SOLUTION KEY: Synergy bound on aspect-ratio lag in germanium atomic layer etching

QUESTION

Germanium is etched in cycles. Each cycle has a chlorine dose, which modifies the surface, and an ion step, which removes the modified layer. Chlorine also etches germanium spontaneously during the dose. A round hole is etched next to a wide open area. Show that the fractional loss of etch per cycle at the hole bottom cannot exceed 1 − S, where S is the synergy fraction of the open area. Extend the bound to the accumulated depth, find how the loss depends on aspect ratio in a transport model, and evaluate one case.

CONVENTIONS AND PREMISES

Etch per cycle means the vertical thickness removed in one complete cycle. The subscript o denotes the open area and b the hole bottom. At either place the etch per cycle is written

E = X + P.

P is the parasitic part: the thickness removed at that place by the chlorine dose alone plus the thickness removed there by the ion step alone. X is the synergistic part, defined as the excess E − P. The split is therefore a definition and does not presume that the two steps act independently.

The synergy fraction and the fractional loss are

S = X_o / E_o,   L = (E_o − E_b) / E_o = 1 − E_b / E_o.

Both are referred to the open area. The premises are:

(i) The synergistic part saturates at both places: X_b = X_o = X, with X > 0.
(ii) The parasitic part does not grow with depth and does not turn into deposition: 0 ≤ P_b ≤ P_o, with P_o > 0.

PART 1. The bound for one cycle

Insert the split into the loss:

L = [(X + P_o) − (X + P_b)] / E_o = (P_o − P_b) / E_o.

The synergistic part cancels by premise (i). From the definition of S,

P_o / E_o = (E_o − X) / E_o = 1 − S.

Taking P_o out of the numerator gives

L = (1 − S)(1 − P_b / P_o).   (1)

By premise (ii) the ratio P_b / P_o lies between 0 and 1, so the second factor does too. Hence

0 ≤ L ≤ 1 − S.   (2)

This is the required bound. The upper equality holds exactly when P_b = 0, that is, when no parasitic etching is left at the bottom. As P_b runs from P_o down to 0, L takes every value from 0 to 1 − S. No smaller upper bound therefore follows from S and the two premises.

PART 2. Why S must belong to the open area

The hole bottom has its own synergy fraction S_b = X / E_b. Since E_b ≤ E_o, S_b ≥ S. Dividing the two definitions gives E_b / E_o = S / S_b, so

L = 1 − S / S_b.

If S_b were put into the bound in place of S, the claim would read 1 − S / S_b ≤ 1 − S_b, which is equivalent to S_b² ≤ S. This inequality does not follow from the premises, and the case in Part 7 violates it. The bound must be formed with the synergy fraction of the open area.

PART 3. The bound for the accumulated depth

Let hole and open area start from the same plane, and number the cycles k = 1, 2, …, N. The open area loses E_o in each cycle. The hole bottom loses E_k = E_o(1 − L_k), where L_k is the fractional loss in cycle k. The depths after N cycles are N E_o and

z_N = Σ E_k = E_o (N − Σ L_k).

The fractional depth lag is therefore

Λ_N = 1 − z_N / (N E_o) = (1/N) Σ L_k.   (3)

It is the mean of the losses per cycle. If premises (i) and (ii) hold in every cycle, each L_k lies between 0 and 1 − S, and so does their mean:

0 ≤ Λ_N ≤ 1 − S.

The aspect ratio may change from cycle to cycle. The argument uses no particular law for this change.

PART 4. What a violation of the bound shows

Drop premise (i) for this part and keep P_b ≥ 0. The loss then has two contributions:

L = (X_o − X_b) / E_o + (P_o − P_b) / E_o.

The second is at most P_o / E_o = 1 − S. Solving for the first gives

(X_o − X_b) / E_o ≥ L − (1 − S).

Since X_o = S E_o, division by S yields

(X_o − X_b) / X_o ≥ [L − (1 − S)] / S.

A loss greater than 1 − S thus proves that the synergistic part is smaller at the bottom than in the open area, and the right-hand side gives the least fraction of it that is missing.

PART 5. Dependence on aspect ratio

Restore premise (i). A transport model now supplies P_b / P_o. Its further premises are:

(iii) The ion step alone removes nothing, so P is the spontaneous chlorine etching.
(iv) The hole is a cylinder of diameter d and depth z, with aspect ratio A = z / d. Its mask has zero thickness. Its sidewalls do not consume chlorine, and d stays constant.
(v) Chlorine moves by molecular flow: the particles collide with surfaces and not with each other. They enter with the cosine distribution of an isotropic gas, and every surface re-emits them with a cosine distribution.
(vi) Each impact on germanium consumes the particle with the same probability s, where 0 < s ≤ 1. The thickness etched spontaneously is proportional to the number of impacts per unit area during the dose. Chlorine bound in the self-limited layer is left out of the transport balance, and the flow is taken as steady.

Let K be the probability that a particle entering at the mouth reaches the bottom before it leaves again. The model takes the particles re-emitted after each impact to start evenly spread over the bottom, as the entering ones are over the mouth. By the mirror symmetry of the cylinder about its middle plane, a particle re-emitted from the bottom then reaches the mouth with the same probability K. It returns to the bottom with probability 1 − K.

Follow one entering particle. The expected number of first impacts on the bottom is K. Every further impact requires that the particle survives the previous one, with probability 1 − s, and then returns, with probability 1 − K. The expected total number of impacts is the geometric series

F = K Σ [(1 − s)(1 − K)]ⁿ, with n = 0, 1, 2, …

For K > 0 the ratio of the series is less than 1, and

F = K / [1 − (1 − s)(1 − K)] = K / (K + s − sK).

Mouth and bottom have equal areas. The flux entering the mouth equals the flux onto the open area. F is therefore the ratio of impacts per unit area at the bottom to those in the open area, and by premise (vi)

P_b / P_o = F = 1 / [1 + s(1/K − 1)].

For the transmission probability the model takes

K = 1 / [1 + (3/4)A].

This form gives K = 1 for zero depth, and A K → 4/3 for large A, which is Knudsen's law for a long tube with diffusely re-emitting walls. Then 1/K − 1 = (3/4)A. With the abbreviation

y = (3/4)sA

the parasitic ratio becomes

P_b / P_o = 1 / (1 + y).

Equation (1) now gives

L(A) = (1 − S) y / (1 + y).   (4)

Since y / (1 + y) = 1 − 1/(1 + y), the loss increases with A. It stays below 1 − S at every finite A and tends to 1 − S as A → ∞, provided premise (i) continues to hold. Half of the limiting loss is reached at y = 1, which means

A_half = (4/3) / s.

The reaction probability sets the aspect ratio at which the lag develops. The synergy fraction sets its ceiling.

The loss rises earlier for a larger reaction probability, but every curve stays below the same bound 1 − S. The curves show L(A) from equation (4) for three values of s, with an assumed synergy fraction S = 0.700 held fixed.

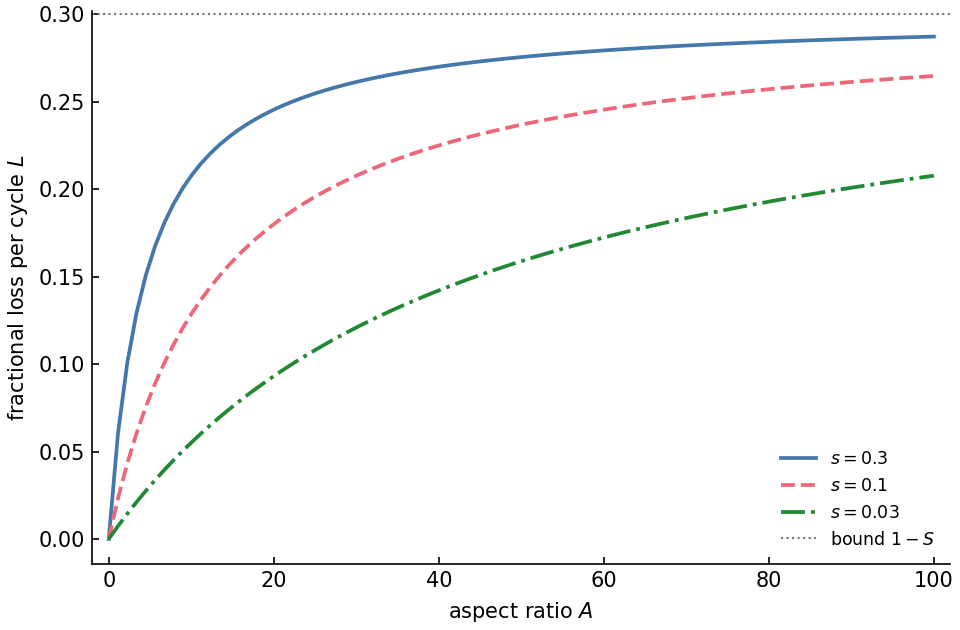

PART 6. Number of cycles to a given depth

Put b = (3/4)(s/d), so that y = bz. The etch per cycle at depth z is

E(z) = E_o [S + (1 − S)/(1 + bz)] = E_o (1 + Sbz) / (1 + bz).

It decreases with z and stays above S E_o. Each cycle is assigned the etch that belongs to the depth at its start: z_(k+1) = z_k + E(z_k), with z_0 = 0.

Define the continuous cycle count

m(z) = ∫ du / E(u), from u = 0 to u = z.

To integrate, split the fraction:

(1 + bu) / (1 + Sbu) = 1/S − [(1 − S)/S] / (1 + Sbu).

Multiplying the right-hand side by 1 + Sbu gives 1/S + bu − 1/S + 1 = 1 + bu, which confirms the split. Term-by-term integration yields

m(z) = (1/E_o) { z/S − [(1 − S)/(S² b)] ln(1 + Sbz) }.   (5)

The relation between m and the true whole number of cycles follows from the monotonic fall of E. Over the step from z_k to z_(k+1), whose length is E(z_k), the integrand lies between 1/E(z_k) and 1/E(z_(k+1)). The step therefore contributes to m at least 1 and at most E(z_k)/E(z_(k+1)). Summing over N steps gives

N ≤ m(z_N) ≤ N + Σ [E(z_k) − E(z_(k+1))] / E(z_(k+1)).

Replace each denominator in the sum by the smallest one, E(z_N). The numerators then telescope, and the sum is at most

[E_o − E(z_N)] / E(z_N) = E_o / E(z_N) − 1 ≤ 1/S − 1.

Hence N ≤ m(z_N) ≤ N + 1/S − 1.

Now let z be any target depth, and let N be the number of cycles completed before the depth exceeds z, so that z_N ≤ z < z_(N+1). Because m increases with z, m(z) ≥ m(z_N) ≥ N. Also m(z) < m(z_(N+1)) ≤ (N + 1) + 1/S − 1 = N + 1/S. Together,

m(z) − 1/S < N ≤ m(z).   (6)

The depth lag can be bounded in the same way. The quantity G(z) = E_o m(z) / z is the mean of E_o / E over the depths from 0 to z. Since E_o / E increases with depth, G also increases with z and does not exceed E_o / E(z) = 1 / (1 − L). For N ≥ 1, equation (3) and N ≤ m(z_N) give

Λ_N ≤ 1 − 1/G(z_N) ≤ 1 − 1/G(z) ≤ L < 1 − S.   (7)

The accumulated lag is thus no greater than the loss per cycle at the target depth, which itself lies below the synergy bound.

PART 7. Numerical illustration

Consider a model germanium process with an assumed open-area etch of E_o = 0.8 nm per cycle. The chlorine dose alone removes an assumed P_o = 0.24 nm per cycle. The assumed reaction probability is s = 0.1. The hole has diameter d = 50 nm, and the target depth is z = 1000 nm. The results belong to this model.

Synergy fraction and bound:

X = E_o − P_o = 0.560 nm per cycle
S = X / E_o = 0.700
1 − S = 0.300

Transport to the bottom:

A = z / d = 20
y = (3/4)sA = 1.50
P_b / P_o = 1 / (1 + y) = 0.400
P_b = 0.0960 nm per cycle

Etch and loss at the target depth:

E_b = X + P_b = 0.656 nm per cycle
L = 1 − E_b / E_o = 0.180

The loss lies below the bound of 0.300, as equation (2) requires. Half of the limiting loss, 0.150, is reached at A_half = 13.3.

The synergy fraction at the bottom is S_b = X / E_b = 0.854. The incorrectly referenced value 1 − S_b = 0.146 is smaller than L, which confirms the conclusion of Part 2.

Accumulated depth: equation (5) gives m = 1419.47, and 1/S = 1.43. By (6), N lies above 1418.04 and does not exceed 1419.47, so N = 1419 completed cycles. The open area is then 1135.2 nm deep. By (7), the fractional depth lag is at most 1 − 1/G = 0.119.

Result: the synergy bound permits a fractional loss of up to 0.300. At an aspect ratio of 20, the model hole loses 0.180 of the open-area etch per cycle.